\section*{Oscillatory onset of convection in a rotating low-Prandtl melt}

\subsection*{Statement}

A horizontal melt layer of depth $H$ is heated from below and rotates about the vertical at angular speed $\Omega>0$. Its kinematic viscosity is $\nu$, its thermal diffusivity $\kappa$, its expansion coefficient $\alpha$. The bottom is hotter than the top by $\Delta T$, and gravity is $g$. Define
\begin{equation}
P=\frac{\nu}{\kappa},\qquad
\mathrm{Ra}=\frac{g\alpha\,\Delta T\,H^3}{\nu\kappa},\qquad
\mathrm{Ta}=\frac{4\Omega^2H^4}{\nu^2},\qquad
C=3\left(\frac{\pi^2}{2}\right)^{2/3}.
\label{eq:def}
\end{equation}
Let $P_*$ be the positive root of $8P^4=1+P$. Numerically, $C$ is 8.70 and $P_*$ is 0.677.

Let both faces be stress-free and isothermal. For $0<P\le P_1$ with any fixed $P_1<P_*$, and for $\mathrm{Ta}\,P^2\to\infty$, convection sets in as growing oscillations at
\begin{equation}
\mathrm{Ra}_{\rm osc}\sim 2C\,\frac{P^{4/3}}{(1+P)^{1/3}}\,\mathrm{Ta}^{2/3},
\label{eq:main}
\end{equation}
where the coefficient $2C$ is 17.4. The threshold for steady convection is
\begin{equation}
\mathrm{Ra}_{\rm st}\sim C\,\mathrm{Ta}^{2/3}.
\label{eq:steady}
\end{equation}
The ratio of the two tends to $2P^{4/3}(1+P)^{-1/3}$, which vanishes as $P\to0$. The horizontal wavenumber $a$ (in units of $1/H$) and the angular frequency $\omega$ (in units of $\nu/H^2$) at oscillatory onset obey
\begin{equation}
a^2\sim\left[\frac{\pi^2\,\mathrm{Ta}\,P^2}{2(1+P)^2}\right]^{1/3},\qquad
\omega\sim\frac{a^2}{P}\sqrt{2-3P^2}.
\label{eq:aw}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The Boussinesq equations hold with constant $\nu,\kappa,\alpha$. Centrifugal acceleration is absorbed in the pressure gradient, and its coupling to density variations is omitted.
\item The layer is horizontally unbounded. The basic state is at rest in the rotating frame, with a linear temperature profile.
\item Disturbances are infinitesimal and have horizontal wavenumber $a>0$.
\item At both faces the vertical velocity, the tangential stress and the temperature disturbance vanish.
\end{enumerate}

\subsection*{Proof}

\paragraph{1. Scaled equations.} Measure length in $H$, time in $H^2/\nu$, velocity in $\kappa/H$ and temperature in $\Delta T$. Let $\mathbf u=(u,v,w)$ be the velocity, $\theta$ the temperature disturbance, $\varpi$ the scaled pressure and $\hat{\mathbf z}$ the upward unit vector. Linearization about the basic state gives
\begin{equation}
\partial_t\mathbf u+\sqrt{\mathrm{Ta}}\,\hat{\mathbf z}\times\mathbf u
=-\nabla\varpi+\mathrm{Ra}\,\theta\,\hat{\mathbf z}+\nabla^2\mathbf u,
\qquad \nabla\cdot\mathbf u=0,
\label{eq:mom}
\end{equation}
\begin{equation}
P\,\partial_t\theta=w+\nabla^2\theta .
\label{eq:heat}
\end{equation}
The term $w$ in \eqref{eq:heat} is the advection of the basic temperature, whose scaled gradient is $-1$.

\paragraph{2. Elimination of the pressure.} Since $\nabla\cdot\mathbf u=0$, one has $\nabla\times(\hat{\mathbf z}\times\mathbf u)=-\partial_z\mathbf u$. With $\zeta=\partial_xv-\partial_yu$, the vertical component of the curl of \eqref{eq:mom} is
\begin{equation}
(\partial_t-\nabla^2)\zeta=\sqrt{\mathrm{Ta}}\;\partial_zw .
\label{eq:zeta}
\end{equation}
Take the curl twice and keep the vertical component. The identities
\begin{equation}
\hat{\mathbf z}\cdot\nabla\times\nabla\times\mathbf u=-\nabla^2w,\qquad
\hat{\mathbf z}\cdot\nabla\times\nabla\times(\theta\hat{\mathbf z})
=-(\partial_x^2+\partial_y^2)\theta
\end{equation}
then yield
\begin{equation}
(\partial_t-\nabla^2)\nabla^2w
=\mathrm{Ra}\,(\partial_x^2+\partial_y^2)\theta-\sqrt{\mathrm{Ta}}\;\partial_z\zeta .
\label{eq:w}
\end{equation}
For $a>0$, continuity and the definition of $\zeta$ determine the horizontal velocity from $w$ and $\zeta$. Equations \eqref{eq:heat}, \eqref{eq:zeta} and \eqref{eq:w} therefore describe the whole disturbance.

\paragraph{3. Vertical modes.} Vanishing tangential stress and $w=0$ on a face give $\partial_zu=\partial_zv=0$ there. Hence $\partial_z\zeta=0$, and the $z$-derivative of continuity gives $\partial_z^2w=0$. Extend $w$ and $\theta$ as odd functions and $\zeta$ as an even function of $z$, with period 2. The extended fields satisfy the same equations, so their Fourier components separate:
\begin{equation}
(w,\theta)=(W,\Theta)\sin(n\pi z)\,E,\qquad
\zeta=Z\cos(n\pi z)\,E,\qquad
E=e^{i(k_xx+k_yy)+st},
\end{equation}
with $k_x^2+k_y^2=a^2$. The component $n=0$ contains $\zeta$ alone and decays with $s=-a^2$. For $n\ge1$ put $q=n^2\pi^2+a^2$. Then
\begin{align}
q(s+q)W&=\mathrm{Ra}\,a^2\Theta-\sqrt{\mathrm{Ta}}\,n\pi Z,\nonumber\\
(s+q)Z&=\sqrt{\mathrm{Ta}}\,n\pi W,\label{eq:modes}\\
(Ps+q)\Theta&=W.\nonumber
\end{align}
A nonzero solution requires the determinant of this system to vanish:
\begin{equation}
q(s+q)^2(Ps+q)+n^2\pi^2\mathrm{Ta}\,(Ps+q)-\mathrm{Ra}\,a^2(s+q)=0 .
\label{eq:det}
\end{equation}
Division by $q$ and expansion in $s$ give $c_3s^3+c_2s^2+c_1s+c_0=0$ with
\begin{align}
c_3&=P,\qquad c_2=(1+2P)q,\nonumber\\
c_1&=(2+P)q^2+\frac{P n^2\pi^2\mathrm{Ta}-\mathrm{Ra}\,a^2}{q},\label{eq:coef}\\
c_0&=q^3+n^2\pi^2\mathrm{Ta}-\mathrm{Ra}\,a^2.\nonumber
\end{align}

\paragraph{4. Stability of one mode.} Because $c_3$ and $c_2$ are positive, the Routh--Hurwitz theorem states that all three roots have negative real part if and only if $c_0>0$ and $c_2c_1>c_3c_0$. Direct multiplication gives
\begin{equation}
c_0=a^2(R_s-\mathrm{Ra}),\qquad
c_2c_1-c_3c_0=(1+P)a^2(R_o-\mathrm{Ra}),
\label{eq:hurwitz}
\end{equation}
where
\begin{equation}
R_s=\frac{q^3+n^2\pi^2\mathrm{Ta}}{a^2},\qquad
R_o=\frac{2(1+P)}{a^2}\left[q^3+\frac{n^2\pi^2\mathrm{Ta}\,P^2}{(1+P)^2}\right].
\label{eq:RsRo}
\end{equation}
The mode decays if and only if $\mathrm{Ra}$ lies below both $R_s$ and $R_o$. At $\mathrm{Ra}=R_s$ the cubic has the root $s=0$, which marks steady onset. At $\mathrm{Ra}=R_o$ it factorizes as
\begin{equation}
(s^2+\omega^2)\,[Ps+(1+2P)q]=0,\qquad
\omega^2=\frac{c_0}{c_2}=\frac{1-P}{1+P}\,\frac{n^2\pi^2\mathrm{Ta}}{q}-q^2 .
\label{eq:omega}
\end{equation}
If $R_o<R_s$, then $c_0>0$ at $\mathrm{Ra}=R_o$ by \eqref{eq:hurwitz}, so $\omega^2>0$ and two roots are $\pm i\omega$. For $\mathrm{Ra}$ slightly above $R_o$ the third root is still negative, by continuity. The Hurwitz condition is violated, and a root pair on the imaginary axis would require $c_2c_1=c_3c_0$. The pair therefore has positive real part and, by continuity, nonzero frequency. This is a growing oscillation.

\paragraph{5. Onset in the layer.} At fixed $a$ both $R_s$ and $R_o$ increase with $n$, so $n=1$ gives the lowest thresholds. With $x=a^2$ define
\begin{equation}
F(S)=\min_{x>0}f(x),\qquad f(x)=\frac{(\pi^2+x)^3+\pi^2S}{x}.
\label{eq:F}
\end{equation}
Then
\begin{equation}
\mathrm{Ra}_{\rm st}=F(\mathrm{Ta}),\qquad
\mathrm{Ra}_{\rm osc}=2(1+P)\,F(S_o),\qquad
S_o=\frac{\mathrm{Ta}\,P^2}{(1+P)^2}.
\label{eq:mins}
\end{equation}
Suppose $\mathrm{Ra}_{\rm osc}<\mathrm{Ra}_{\rm st}$. At the wavenumber that minimizes $R_o$ one has $R_o=\mathrm{Ra}_{\rm osc}<\mathrm{Ra}_{\rm st}\le R_s$, so step 4 gives an oscillation with $\omega^2>0$. Below $\mathrm{Ra}_{\rm osc}$ every mode decays. It remains to evaluate $F$ and to compare the two minima.

\paragraph{6. Bounds on the minimum.} Put $x_0=(\pi^2S/2)^{1/3}$, so that $\pi^2S=2x_0^3$. Since $(\pi^2+x)^3>x^3$, the inequality of arithmetic and geometric means gives
\begin{equation}
f(x)>x^2+\frac{x_0^3}{x}+\frac{x_0^3}{x}\ge3x_0^2=C\,S^{2/3}.
\label{eq:lower}
\end{equation}
The value of $f$ at $x_0$ bounds the minimum from above:
\begin{equation}
F(S)\le f(x_0)=3x_0^2(1+\varepsilon),\qquad
\varepsilon=\frac13\left[\left(1+\frac{\pi^2}{x_0}\right)^3-1\right].
\label{eq:upper}
\end{equation}
As $S\to\infty$, $x_0\to\infty$ and $\varepsilon\to0$. Hence $F(S)\sim C\,S^{2/3}$.

\paragraph{7. The two thresholds.} On the stated range $P<1$, so $\mathrm{Ta}>\mathrm{Ta}\,P^2$ and $S_o>\mathrm{Ta}\,P^2/4$. Both arguments of $F$ in \eqref{eq:mins} therefore tend to infinity. Setting $S=\mathrm{Ta}$ proves \eqref{eq:steady}. Setting $S=S_o$ gives
\begin{equation}
\mathrm{Ra}_{\rm osc}\sim2(1+P)\,C\left[\frac{\mathrm{Ta}\,P^2}{(1+P)^2}\right]^{2/3}
=2C\,P^{4/3}(1+P)^{-1/3}\,\mathrm{Ta}^{2/3},
\end{equation}
which is \eqref{eq:main}. The upper bound for $\mathrm{Ra}_{\rm osc}$ and the lower bound for $\mathrm{Ra}_{\rm st}$ combine to
\begin{equation}
\frac{\mathrm{Ra}_{\rm osc}}{\mathrm{Ra}_{\rm st}}<\Gamma(P)\,(1+\varepsilon_o),\qquad
\Gamma(P)=\frac{2P^{4/3}}{(1+P)^{1/3}},
\label{eq:ratio}
\end{equation}
where $\varepsilon_o$ is $\varepsilon$ at $S=S_o$. The cube $\Gamma^3=8P^4/(1+P)$ increases with $P$ from 0 without bound and equals 1 at $P_*$. Thus $\Gamma(P)\le\Gamma(P_1)<1$. Because $\varepsilon_o\to0$, the right side of \eqref{eq:ratio} falls below 1, and by step 5 the onset is oscillatory.

\paragraph{8. Wavenumber and frequency.} The condition $f'(x)=0$ reads
\begin{equation}
2x^3+3\pi^2x^2=\pi^6+\pi^2S .
\label{eq:stat}
\end{equation}
Its left side increases for $x>0$, so there is one positive root. With $x=x_0y$ and $r=\pi^2/x_0$ it becomes
\begin{equation}
y^3+\tfrac32\,r\,y^2=1+\tfrac12\,r^3 ,
\label{eq:y}
\end{equation}
and $y\to1$ as $r\to0$. For $S=S_o$ this gives $a^2\sim x_0$, the first part of \eqref{eq:aw}. Now $\pi^2\mathrm{Ta}=2x_0^3(1+P)^2/P^2$ and $q/x_0\to1$, so \eqref{eq:omega} yields
\begin{equation}
\frac{P^2\omega^2}{x_0^2}=2(1-P^2)\frac{x_0}{q}-P^2\frac{q^2}{x_0^2}\;\longrightarrow\;2-3P^2 .
\end{equation}
The limit is positive because $P_*^2<2/3$. This proves the second part of \eqref{eq:aw}. $\blacksquare$

\subsection*{Illustration: molten tin layer on a rotating heated plate}

The layer is modelled by the premises above, including stress-free faces. Its depth is 50 mm, its angular speed 3 s$^{-1}$, and $g$ is 9.81 m/s$^2$. The melt parameters are assumed: $\nu$ is 2.5 × 10⁻⁷ m$^2$/s, $\kappa$ is 2 × 10⁻⁵ m$^2$/s and $\alpha$ is 10⁻⁴ K$^{-1}$. The results belong to this model.

The definitions \eqref{eq:def} give a Prandtl number of 0.0125 and a Taylor number of 3.60 × 10⁹. Hence $\mathrm{Ta}\,P^2$ is 5.62 × 10⁵, and $\varepsilon_o$ is 0.0759. The bound \eqref{eq:ratio} on the threshold ratio is 0.00622, which is below 1, so the onset is oscillatory.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$\mathrm{Ra}_{\rm osc}$ from the asymptotic law \eqref{eq:main} & 1.18 × 10⁵ \\
$\mathrm{Ra}_{\rm osc}$ from \eqref{eq:mins} with the root of \eqref{eq:y} & 1.27 × 10⁵ \\
Lower bound $C\,\mathrm{Ta}^{2/3}$ on $\mathrm{Ra}_{\rm st}$ & 2.04 × 10⁷ \\
$\Delta T$ at oscillatory onset & 5.17 K \\
Horizontal wavelength $2\pi H/a$ & 27.1 mm \\
Oscillation period $2\pi H^2/(\nu\omega)$ & 4.06 s \\
\hline
\end{tabular}
\end{center}

The last three rows use the minimum of \eqref{eq:mins} and the frequency \eqref{eq:omega}. The minimum exceeds the asymptotic law by 7.5 percent, within the bound set by $\varepsilon_o$. In this model the oscillation starts at a temperature difference of 5.17 K, while the Rayleigh number for steady onset is more than 160 times larger.

The oscillatory threshold rises with $P$ and meets the steady one close to $P_*$, which is 0.677. The figure shows the minimum $\mathrm{Ra}_{\rm osc}$ from \eqref{eq:mins} and the asymptotic laws \eqref{eq:main} and \eqref{eq:steady} against $P$, with the Taylor number held at the layer's value of 3.60 × 10⁹. Toward small $P$, where $\mathrm{Ta}\,P^2$ decreases, the full minimum lies visibly above the law \eqref{eq:main}.

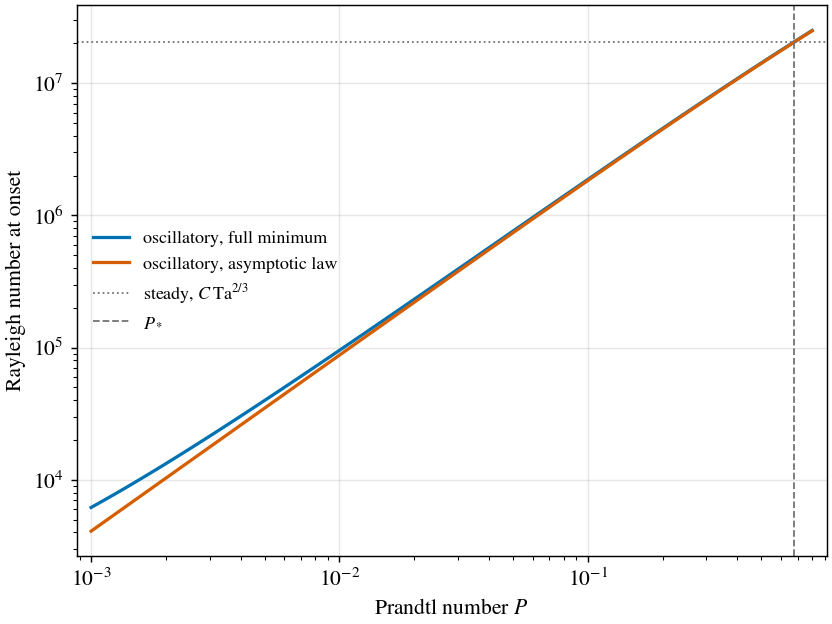

